"In a cavity between two Bragg reflectors, the mirrors' reflectance sets how sharp the fringes are, but has no say in the phase at which the dips fall."

Test this on a calculated fibre grating whose mean index rises and falls with its fringes. Light slightly short of the main stop band is trapped between the grating's two wings. $\Phi$ is the phase accumulated between them in one pass, found from the dip wavelengths and the known index profile. $R_w$ is a power ratio for one wing alone, from its decay integral $K$. The whole number $m$ counts dips away from the stop band; $v$ is fringe visibility.

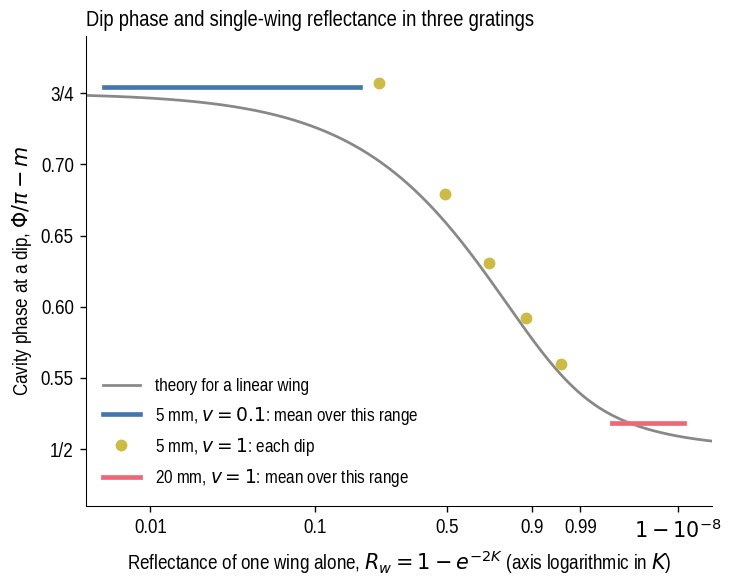

Follow the yellow points, five successive dips of one grating, from right to left. If the claim held, they would lie level, and $\Phi$ would grow by $4\pi$ over the four steps. They climb by about 0.2, so it grows by $4.2\pi$. At every dip, $\Phi$ plus the phase of one wing reflection must be a multiple of $\pi$. The reflection phase has therefore shifted by $0.2\pi$, or 36°, as the wing weakened.

The claim is nearly safe only where the grey curve flattens. On its steep part, a dip's position also gauges the mirror's strength, though roughly: the leftmost yellow point sits well above this linear-wing theory.